IRVING–KIRKWOOD–HARDY STRESS FOR MANY-BODY POTENTIALS

A stress field for a set of atoms is a tensor field whose divergence completes the balance of their smoothed momentum. At each "Predict", work out the next step before reading on.

Premises

(a) Finitely many classical atoms, with masses m_i, positions r_i and velocities v_i, obey m_i dv_i/dt = F_i = −∂V/∂r_i. There is no external force, and no two atoms coincide.

(b) The energy V is given as a continuously differentiable function of the distances d_ij = |r_ij|, where the vector r_ij = r_j − r_i points from i to j. It need not be a sum of pair terms.

(c) The kernel ψ(x) is continuously differentiable, non-negative and zero outside a bounded region, with ∫ψ d³x = 1. We write ψ_i = ψ(x − r_i).

The conventions are (a⊗b)_αβ = a_α b_β and (∇·σ)_α = Σ_β ∂σ_αβ/∂x_β. Tensile stress is positive.

Step 1. Smooth the atoms into fields

Define the mass density, momentum density and flow velocity by

ρ = Σ_i m_i ψ_i,   p = Σ_i m_i v_i ψ_i,   v = p/ρ,

with v = 0 where ρ = 0. We seek a stress σ that satisfies the continuum balance

∂p/∂t + ∇·(ρ v⊗v) = ∇·σ.   (1)

Predict: which two terms arise when p is differentiated at fixed x?

One comes from the motion of the kernels, ∂ψ_i/∂t = −v_i·∇ψ_i, and one from the accelerations:

∂p/∂t = −∇·(Σ_i m_i v_i⊗v_i ψ_i) + Σ_i F_i ψ_i.   (2)

Step 2. Separate the flow

Write v_i = v(x) + u_i, so that u_i is the velocity relative to the flow at the field point x.

Predict: what happens to the cross terms in v_i⊗v_i?

They cancel, because Σ_i m_i u_i ψ_i = p − ρv = 0. Hence

Σ_i m_i v_i⊗v_i ψ_i = ρ v⊗v + Σ_i m_i u_i⊗u_i ψ_i.   (3)

Step 3. Resolve the forces along lines

Predict: can a many-body force be split into equal and opposite pair forces?

It can, by premise (b). Define the tension T_ij = T_ji = ∂V/∂d_ij, taken with all other distances fixed. Since ∂d_ij/∂r_i = −r_ij/d_ij, the chain rule gives

F_i = Σ_(j≠i) f_ij,   f_ij = T_ij r_ij/d_ij = −f_ji.

A positive tension pulls i towards j. The many-body character lies in T_ij, which may depend on the positions of other atoms. Collecting the two contributions of each pair,

Σ_i F_i ψ_i = Σ_(i<j) f_ij (ψ_i − ψ_j).

Step 4. Turn the difference into a divergence

Predict: how can ψ_i − ψ_j be written as a derivative with respect to x?

Follow the straight line r_i + s r_ij from s = 0 to s = 1. Along it,

(d/ds) ψ(x − r_i − s r_ij) = −r_ij·∇ψ(x − r_i − s r_ij).

Integration over s gives

ψ_i − ψ_j = r_ij·∇b_ij,   b_ij(x) = ∫₀¹ ψ(x − r_i − s r_ij) ds.

Neither f_ij nor r_ij depends on x, so

Σ_i F_i ψ_i = ∇·(Σ_(i<j) f_ij⊗r_ij b_ij).   (4)

Insert (3) and (4) into (2) and compare with (1). Under premises (a) to (c), the balance is satisfied by the Irving–Kirkwood–Hardy stress

σ(x) = −Σ_i m_i u_i⊗u_i ψ(x − r_i) + Σ_(i<j) (∂V/∂d_ij) (r_ij⊗r_ij/d_ij) b_ij(x).   (5)

Each term is a scalar times the product of a vector with itself, so σ is symmetric at every point.

Step 5. Integrate over space

Predict: does the kernel survive in ∫σ d³x?

Premise (c) gives ∫b_ij d³x = 1, so the potential part integrates to

W = Σ_(i<j) T_ij r_ij⊗r_ij/d_ij = −Σ_i F_i⊗r_i.   (6)

The second form follows by collecting the coefficient of each r_i in Σ_(i<j) f_ij⊗(r_j − r_i). With (3) for the kinetic part,

∫σ d³x = W − Σ_i m_i v_i⊗v_i + ∫ρ v⊗v d³x.

In the centre-of-mass frame, the first two terms divided by the volume assigned to the system define the virial stress. The kernel survives in the last term, the momentum flux of the resolved flow. The volume average of σ therefore equals the virial stress when v(x) vanishes in that frame.

A small homogeneous strain e changes each distance by δd_ij = r_ij·e·r_ij/d_ij. Consequently

δV = Σ_αβ W_αβ e_αβ,   (7)

which lets us check W against the energy.

Step 6. Ask whether the tensions are unique

Equation (1) leaves σ open to any added field of zero divergence. Formula (5) selects one stress once the tensions are known.

Predict: for a term of V that involves n atoms, when does its energy fix its tensions?

Label the atoms 0 to n − 1 and form the Gram matrix

G_ab = r_0a·r_0b = (d_0a² + d_0b² − d_ab²)/2,   a, b = 1, …, n − 1.

If the vectors r_0a are linearly independent, which requires n ≤ 4, G is positive definite. It stays so under small changes of the distances, and a positive definite matrix of order three or less is the Gram matrix of vectors in space. Each distance can then be varied by itself, and the energy of the term fixes its derivatives.

For n = 5 the four vectors are dependent, so det G = 0 in every configuration. For any constant Λ, the functions V and V + Λ det G give the same energies. They are different extensions of the energy to sets of distances that no configuration realises.

Let the five atoms be non-coplanar. Then G has rank three, and the relation Σ_a c_a r_0a = 0 fixes its null vector c up to scale. The adjugate of G is κ c⊗c with κ > 0. Put c₀ = −(c₁ + c₂ + c₃ + c₄), so that Σ c_a = 0 and Σ c_a r_a = 0 over all five atoms. Jacobi's formula for the variation of a determinant gives

δ(det G) = κ Σ_(a,b≥1) c_a c_b δG_ab = −2κ Σ_(0≤a<b≤4) c_a c_b d_ab δd_ab.

The added term thus shifts the tensions by

ΔT_ab = k c_a c_b d_ab,   k = −2Λκ.   (8)

Predict: which of the forces, W and σ(x) can change?

The force on atom a changes by k c_a Σ_b c_b (r_b − r_a) = 0. By (4) the change Δσ has zero divergence, and by (6) it has zero integral. Each line carries its own weight b_ab(x), however, so Δσ need not vanish at a given point. A term with more than five atoms has this freedom for each non-coplanar set of five.

Illustration: a Tersoff model of silicon under uniaxial strain

Take a diamond lattice of atoms at rest, with V a sum of site energies. For atom 0 and its neighbours a = 1, …, 4, the site energy is the five-atom term

E = ½ Σ_a [A exp(−λ d_0a) − χ(ζ_a) B exp(−μ d_0a)],
χ(ζ) = [1 + (γζ)^ν]^(−1/(2ν)),   ζ_a = Σ_(b≠a) g(w_ab),
g(w) = 1 + C²/D² − C²/[D² + (w − h)²].

The cosine of a bond angle is w_ab = (d_0a² + d_0b² − d_ab²)/(2 d_0a d_0b).

The assumed parameters are A = 1800 eV, B = 460 eV, λ = 2.5 Å⁻¹, μ = 1.75 Å⁻¹, γ = 10⁻⁶, ν = 0.8, C = 10⁵, D = 16 and h = −0.6. An assumed cutoff counts neighbours fully below 2.7 Å and drops them beyond 3.0 Å. All results below belong to this model.

Without strain, w = −1/3 and ζ = 3g(−1/3). Minimising E gives the bond length ln[λA/(μχB)]/(λ − μ) = 2.347 Å, which we write as √3 q.

Stretch the crystal along z = [001] by η = 1 + ε, with ε = 0.02 and the lateral dimensions fixed. The bond vectors become q(1, 1, η), q(−1, −1, η), q(1, −1, −η) and q(−1, 1, −η), with opposite signs on the other sublattice. Twofold axes along x, y and z through each site make the forces vanish. The ten lines of a site are:

• four bonds, of length d₀ = q√(2 + η²) = 2.363 Å;
• two lines q(2, ±2, 0), of length d₁ = 3.832 Å, opposite angles of cosine w₁ = (η² − 2)/(η² + 2);
• four lines q(±2, 0, 2η) and q(0, ±2, 2η), of length d₂ = 3.871 Å, opposite angles of cosine w₂ = −η²/(η² + 2).

Predict: d₁ and d₂ exceed the cutoff. Do these lines carry tension?

They do, because the angles depend on them. Each bond has ζ = g(w₁) + 2g(w₂), and each cosine enters two of the ζ_a. With primes for derivatives, the derivative of E with respect to one cosine is

P_m = −B exp(−μd₀) χ′(ζ) g′(w_m),   m = 1, 2.

At equal bond lengths, ∂w_ab/∂d_ab = −d_ab/d₀² and ∂w_ab/∂d_0a = (1 − w_ab)/d₀. One site therefore contributes the tensions

t₀ = ½[−λA exp(−λd₀) + μχB exp(−μd₀)] + [P₁(1 − w₁) + 2P₂(1 − w₂)]/d₀,
t_m = −P_m d_m/d₀².

In the periodic crystal the sums in (5) are finite at each x. Their cell average is the W of one site divided by the volume per atom, Ω = 8q³η:

⟨σ_zz⟩ = (η/(2q)) (t₀/d₀ + 4t₂/d₂),
⟨σ_xx⟩ = (t₀/d₀ + 2t₁/d₁ + 2t₂/d₂)/(2qη).

For the local stress at an atom, take ψ = [105/(32πR³)](1 − |x|²/R²)² for |x| < R and zero elsewhere, with an assumed radius R = 1 Å. The nearest line that does not end on the atom joins two of its neighbours and passes at the distance q = 1.35 Å, outside the kernel.

Sixteen lines end on the atom. Four are bonds, each shared by two sites and so of tension 2t₀. Four have tension t₁ and no z component, and eight have tension t₂. A line of length d has b = J/d, where J = 7/(4πR²) is the integral of ψ along a radius. Then (5) gives

σ_zz(atom) = 8J q²η² (t₀/d₀² + 4t₂/d₂²).

Predict: what does the shift (8) do to these stresses?

The four bond vectors sum to zero, so c₁ = c₂ = c₃ = c₄ = 1 and c₀ = −4. Applied at every site, the shift is Δt₀ = −4kd₀ and Δt_m = kd_m. It cancels in both averages, but

Δσ_zz(atom) = 32J k q²η² (1/d₂ − 1/d₀).

With an assumed k = 0.1 eV/Å², the two extensions give:

Quantity | E as written | Shifted extension
t₀ (eV/Å) | 0.980 | 0.035
t₁ (eV/Å) | -0.393 | -0.010
t₂ (eV/Å) | -0.360 | 0.027
⟨σ_zz⟩ (GPa) | 2.61 | 2.61
⟨σ_xx⟩ (GPa) | 1.40 | 1.40
σ_zz at an atom (GPa) | 108.5 | 18.6

As a check, (7) with e_zz = δη/η gives ⟨σ_zz⟩ = (η/Ω) dE/dη. Differentiating the strained site energy directly yields 2.61 GPa, in agreement with the table. The two extensions share their energies, forces and mean stress, yet their values of σ_zz at an atom differ by 90.0 GPa.

Step 6 left the tensions open, and the figure shows the effect on σ_zz from (5) along the [001] line through an atom, for ε = 0.02, R = 1 Å and a shift with k = 0.1 eV/Å². With E as written, the stress peaks at 108.5 GPa on the atom and turns compressive on either side, whereas the shifted extension peaks at 18.6 GPa and is nowhere compressive on this line. Both fields have the same average over the whole cell, 2.61 GPa.

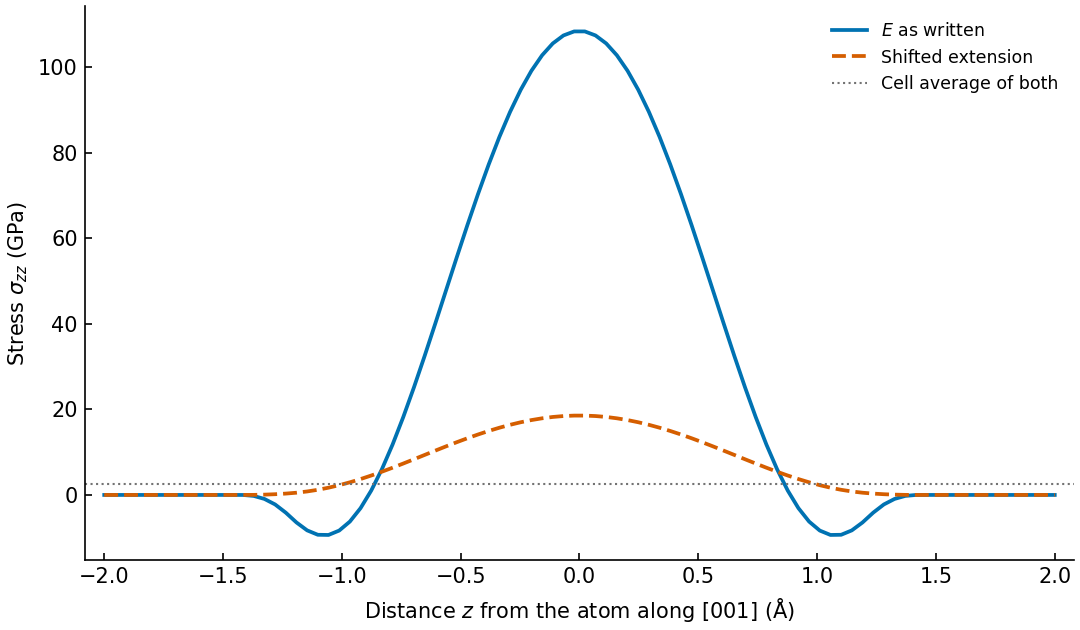

